\section*{Critical field at curved junction edges}

\subsection*{Result}

A square pixel implant has a flat bottom, four cylindrical edges and four spherical corners. Let $E_0$, $E_1$ and $E_2$ be the peak fields at which the flat part, an edge and a corner, respectively, reach avalanche breakdown. Let $W$ be the depletion width of the flat part at its own breakdown, and let $r$ be the radius of curvature of the junction at edge and corner. For an effective ionisation coefficient $\alpha=CE^7$ and $r\ll W$,
\begin{equation}
\frac{E_1}{E_0}\simeq\left(\frac{3W}{4r}\right)^{1/7},\qquad
\frac{E_2}{E_0}\simeq\left(\frac{13W}{8r}\right)^{1/7}.
\label{eq:result}
\end{equation}
The sign $\simeq$ means that the quotient of the two sides tends to 1 as $r/W\to0$. With the index $k=1$ for the cylinder and $k=2$ for the sphere, both statements read
\begin{equation}
\frac{E_k}{E_0}\simeq a_k,\qquad a_k=\left[\frac{(7k-1)W}{8r}\right]^{1/7}.
\label{eq:ak}
\end{equation}
At finite $r/W$ the ratio lies between two bounds,
\begin{equation}
a_k\le\frac{E_k}{E_0}\le\frac{a_k}{(1-\delta_k)^{1/7}},\qquad
\delta_k=\frac{7}{6k-2}\,\frac{r}{W a_k},
\label{eq:bounds}
\end{equation}
provided that $\delta_k<1$.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The junction is abrupt and one-sided. The n-type implant is doped so heavily that its depletion width and its voltage drop are set to zero. The p-type background has uniform acceptor concentration $N$ and permittivity $\varepsilon$, is fully depleted up to a sharp boundary, and extends beyond that boundary.
\item Each sector of the junction carries the field of the complete surface to which it belongs: a plane, a full cylinder or a full sphere. The field is then normal to the junction and depends on one coordinate. For the curved sectors this is the distance $\rho$ from the axis or centre, with the junction at $\rho=r$ and the depletion boundary at $\rho=R$.
\item Electrons and holes have the same ionisation coefficient $\alpha=CE^7$ per unit path length, with constant $C$. It depends on the local field. Inside the depletion region, impact ionisation is the sole source of carriers, and there is no recombination.
\item $E$ denotes the magnitude of the field, which points from the implant into the background. The elementary charge is $q$. The flat part, edges and corners share the same $N$, $\varepsilon$ and $C$.
\end{enumerate}

\subsection*{Proof}

\paragraph{Step 1: breakdown condition.}
Consider a tube of field lines from the junction to the depletion boundary. In the steady state the total current $I=I_n+I_p$ is the same through every cross-section of the tube. Holes drift outward and electrons inward, so both currents count as positive outward. Each carrier creates $\alpha$ pairs per unit length, and therefore
\begin{equation}
\frac{dI_p}{d\rho}=\alpha(I_n+I_p)=\alpha I .
\end{equation}
Let the implant inject the hole current $i_p$ at $\rho=r$ and the background inject the electron current $i_n$ at $\rho=R$. Then $I_p(r)=i_p$ and $I_p(R)=I-i_n$. Integration from $r$ to $R$ gives
\begin{equation}
I-i_n-i_p=I\int_r^R\alpha\,d\rho
\quad\Longrightarrow\quad
I=\frac{i_n+i_p}{1-\int_r^R\alpha\,d\rho}.
\end{equation}
The current diverges when the ionisation integral reaches 1. Breakdown is thus defined by
\begin{equation}
\int_r^R CE^7\,d\rho=1 .
\label{eq:cond}
\end{equation}
The widening of the tube has dropped out, because the balance was written for currents and not for current densities. The same condition holds for the plane, with the distance $x$ from the junction in place of $\rho$.

\paragraph{Step 2: flat part.}
Gauss's law gives $dE/dx=-qN/\varepsilon$, with $E=0$ at the depletion boundary $x=W$. Hence
\begin{equation}
E(x)=E_0\left(1-\frac{x}{W}\right),\qquad E_0=\frac{qNW}{\varepsilon}.
\label{eq:planar}
\end{equation}
Inserted in the breakdown condition, this yields
\begin{equation}
CE_0^7\int_0^W\left(1-\frac{x}{W}\right)^7dx=\frac{CE_0^7W}{8}=1 .
\label{eq:planarbreak}
\end{equation}
Elimination of $E_0$ fixes the width:
\begin{equation}
W=\left[\frac{8}{C}\left(\frac{\varepsilon}{qN}\right)^7\right]^{1/8}.
\label{eq:W}
\end{equation}

\paragraph{Step 3: field at a curved sector.}
The area crossed by the field grows as $\rho^k$. Gauss's law becomes
\begin{equation}
\frac{1}{\rho^k}\frac{d}{d\rho}\left(\rho^kE\right)=-\frac{qN}{\varepsilon}.
\end{equation}
Integration with $E(R)=0$ gives
\begin{equation}
E(\rho)=\frac{qN}{(k+1)\varepsilon}\,\frac{R^{k+1}-\rho^{k+1}}{\rho^k}.
\label{eq:field}
\end{equation}
This field decreases with $\rho$, so its peak lies at the junction. With $t=\rho/r$ and $s=R/r$,
\begin{equation}
E(\rho)=\frac{E_k}{t^k}\,\frac{s^{k+1}-t^{k+1}}{s^{k+1}-1},\qquad
E_k=\frac{qNr}{(k+1)\varepsilon}\left(s^{k+1}-1\right).
\label{eq:scaled}
\end{equation}
Division of the peak field by $E_0=qNW/\varepsilon$ gives
\begin{equation}
\frac{E_k}{E_0}=\frac{r}{W}\,\frac{s^{k+1}-1}{k+1}.
\label{eq:peakratio}
\end{equation}

\paragraph{Step 4: breakdown of a curved sector.}
With the scaled field, condition (\ref{eq:cond}) reads
\begin{equation}
CE_k^7\,r\,J_k(s)=1,\qquad
J_k(s)=\int_1^s\frac{1}{t^{7k}}\left(\frac{s^{k+1}-t^{k+1}}{s^{k+1}-1}\right)^7dt .
\label{eq:J}
\end{equation}
At fixed $r$, a larger $R$ raises the field (\ref{eq:field}) at every point and lengthens the path. The ionisation integral therefore rises steadily from zero without bound, and one value of $s$ satisfies the condition. Division by the planar condition (\ref{eq:planarbreak}) removes $C$:
\begin{equation}
\left(\frac{E_k}{E_0}\right)^7=\frac{W}{8r\,J_k(s)} .
\label{eq:seven}
\end{equation}
It remains to bound $J_k$ on both sides.

\paragraph{Step 5: lower bound on the critical field.}
The bracket in (\ref{eq:J}) is at most 1. Replacing it by 1 and extending the range to infinity increases the integral, so
\begin{equation}
J_k(s)\le\int_1^\infty\frac{dt}{t^{7k}}=\frac{1}{7k-1}.
\end{equation}
Equation (\ref{eq:seven}) then gives $E_k/E_0\ge a_k$, the left half of (\ref{eq:bounds}). By (\ref{eq:peakratio}) it follows that
\begin{equation}
s^{k+1}-1=(k+1)\frac{W}{r}\frac{E_k}{E_0}\ge(k+1)\frac{W a_k}{r}.
\label{eq:slarge}
\end{equation}
The right side grows without bound as $r/W\to0$. The depletion boundary at breakdown thus lies at many radii from the centre when $r\ll W$; this is derived here and not assumed.

\paragraph{Step 6: upper bound on the critical field.}
The bracket in (\ref{eq:J}) equals $1-u$ with
\begin{equation}
u=\frac{t^{k+1}-1}{s^{k+1}-1},
\end{equation}
and $0\le u\le1$ on the range of integration. Bernoulli's inequality gives $(1-u)^7\ge1-7u$ there. For $t>s$ one has $u>1$ and $1-7u<0$, so extending the integral of $(1-7u)/t^{7k}$ from $s$ to infinity lowers it. Therefore
\begin{align}
J_k(s)&\ge\int_1^\infty\frac{1-7u}{t^{7k}}\,dt\nonumber\\
&=\frac{1}{7k-1}-\frac{7}{s^{k+1}-1}\left(\frac{1}{6k-2}-\frac{1}{7k-1}\right)\nonumber\\
&=\frac{1}{7k-1}\left[1-\frac{7(k+1)}{(6k-2)(s^{k+1}-1)}\right].
\end{align}
The last line uses $(7k-1)-(6k-2)=k+1$. By (\ref{eq:slarge}), the subtracted term in the square bracket is at most $\delta_k$. Hence $J_k\ge(1-\delta_k)/(7k-1)$, and (\ref{eq:seven}) gives the right half of (\ref{eq:bounds}) when $\delta_k<1$.

\paragraph{Step 7: limit.}
As $r/W\to0$, $a_k\to\infty$ and $\delta_k\to0$. Both bounds on $E_k/(E_0a_k)$ tend to 1, which proves (\ref{eq:ak}). For $k=1$ the factor $(7k-1)/8$ is $6/8=3/4$; for $k=2$ it is $13/8$. These are the two formulas in (\ref{eq:result}). $\blacksquare$

\subsection*{Critical field and breakdown voltage}

A higher critical field does not imply a higher breakdown voltage, because the field at a curved sector is confined to a shorter path. Let $V_k$ be the total potential drop across the depletion region at breakdown, built-in potential included. For the plane, $V_0=E_0W/2=qNW^2/(2\varepsilon)$. For the curved sectors, integration of (\ref{eq:field}) from $r$ to $R$ and division by $V_0$ give
\begin{align}
\frac{V_1}{V_0}&=\left(\frac{r}{W}\right)^2\left[s^2\ln s-\frac{s^2-1}{2}\right],\label{eq:V1}\\
\frac{V_2}{V_0}&=\left(\frac{r}{W}\right)^2\frac{2s^3-3s^2+1}{3},\label{eq:V2}
\end{align}
where $s$ is the breakdown value for the respective sector. All sectors of one implant share the same potential drop. As the reverse bias rises, the sector with the smallest $V_k$ breaks down first.

\subsection*{Numerical illustration: square CMOS pixel}

Take a model pixel with a square n-type implant whose edges and corners have radius $r=$ 100 nm, in a p-type background with $N=$ 10¹⁶ cm$^{-3}$. The relative permittivity 12 and the coefficient $C=$ 2 × 10⁻³⁵ cm$^6$\,V$^{-7}$ are assumed parameters, so the results belong to the model.

Equation (\ref{eq:W}) gives $W=$ 2630 nm, and (\ref{eq:planar}) gives $E_0=$ 3.96 × 10⁵ V/cm. The planar potential drop at breakdown is $V_0=$ 52.0 V. The ratio $W/r$ is 26.3. The formulas (\ref{eq:result}) then yield
\begin{center}
\begin{tabular}{lcc}
 & Edge & Corner\\
\hline
$a_k$ & 1.53 & 1.71\\
Critical peak field $a_kE_0$ (V/cm) & 6.06 × 10⁵ & 6.77 × 10⁵
\end{tabular}
\end{center}

For comparison, the full condition follows from (\ref{eq:seven}) with (\ref{eq:peakratio}) inserted, solved numerically for $s$:
\begin{center}
\begin{tabular}{lcc}
 & Edge & Corner\\
\hline
$s=R/r$ at breakdown & 9.05 & 5.14\\
$E_k/E_0$ & 1.540 & 1.713\\
Excess over $a_k$ (\%) & 0.59 & 0.22\\
Largest excess allowed by (\ref{eq:bounds}) (\%) & 0.64 & 0.22\\
$V_k$ (V) & 10.5 & 4.86
\end{tabular}
\end{center}

The corner tolerates the highest peak field, yet it has the lowest breakdown voltage. In this model pixel, avalanche breakdown therefore starts at the four corners, before the edges and the flat bottom reach their own conditions.

The plot below shows the critical-field ratio $E_k/E_0$ against the radius $r$, from the full condition and from the formula $a_k$, with $N=$ 10¹⁶ cm$^{-3}$, relative permittivity 12 and $C=$ 2 × 10⁻³⁵ cm$^6$\,V$^{-7}$ held fixed. At small radii the two curves for each sector nearly coincide. Towards larger radii the full result rises above $a_k$, more clearly at the edge than at the corner.

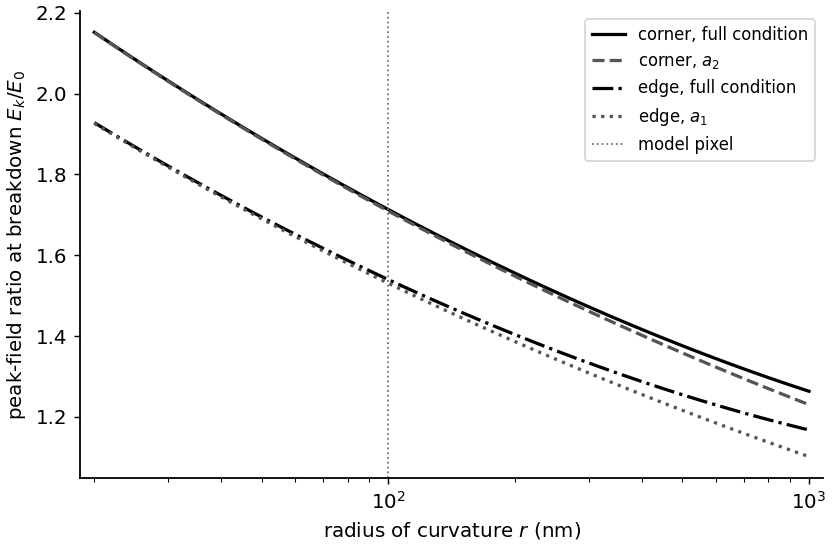

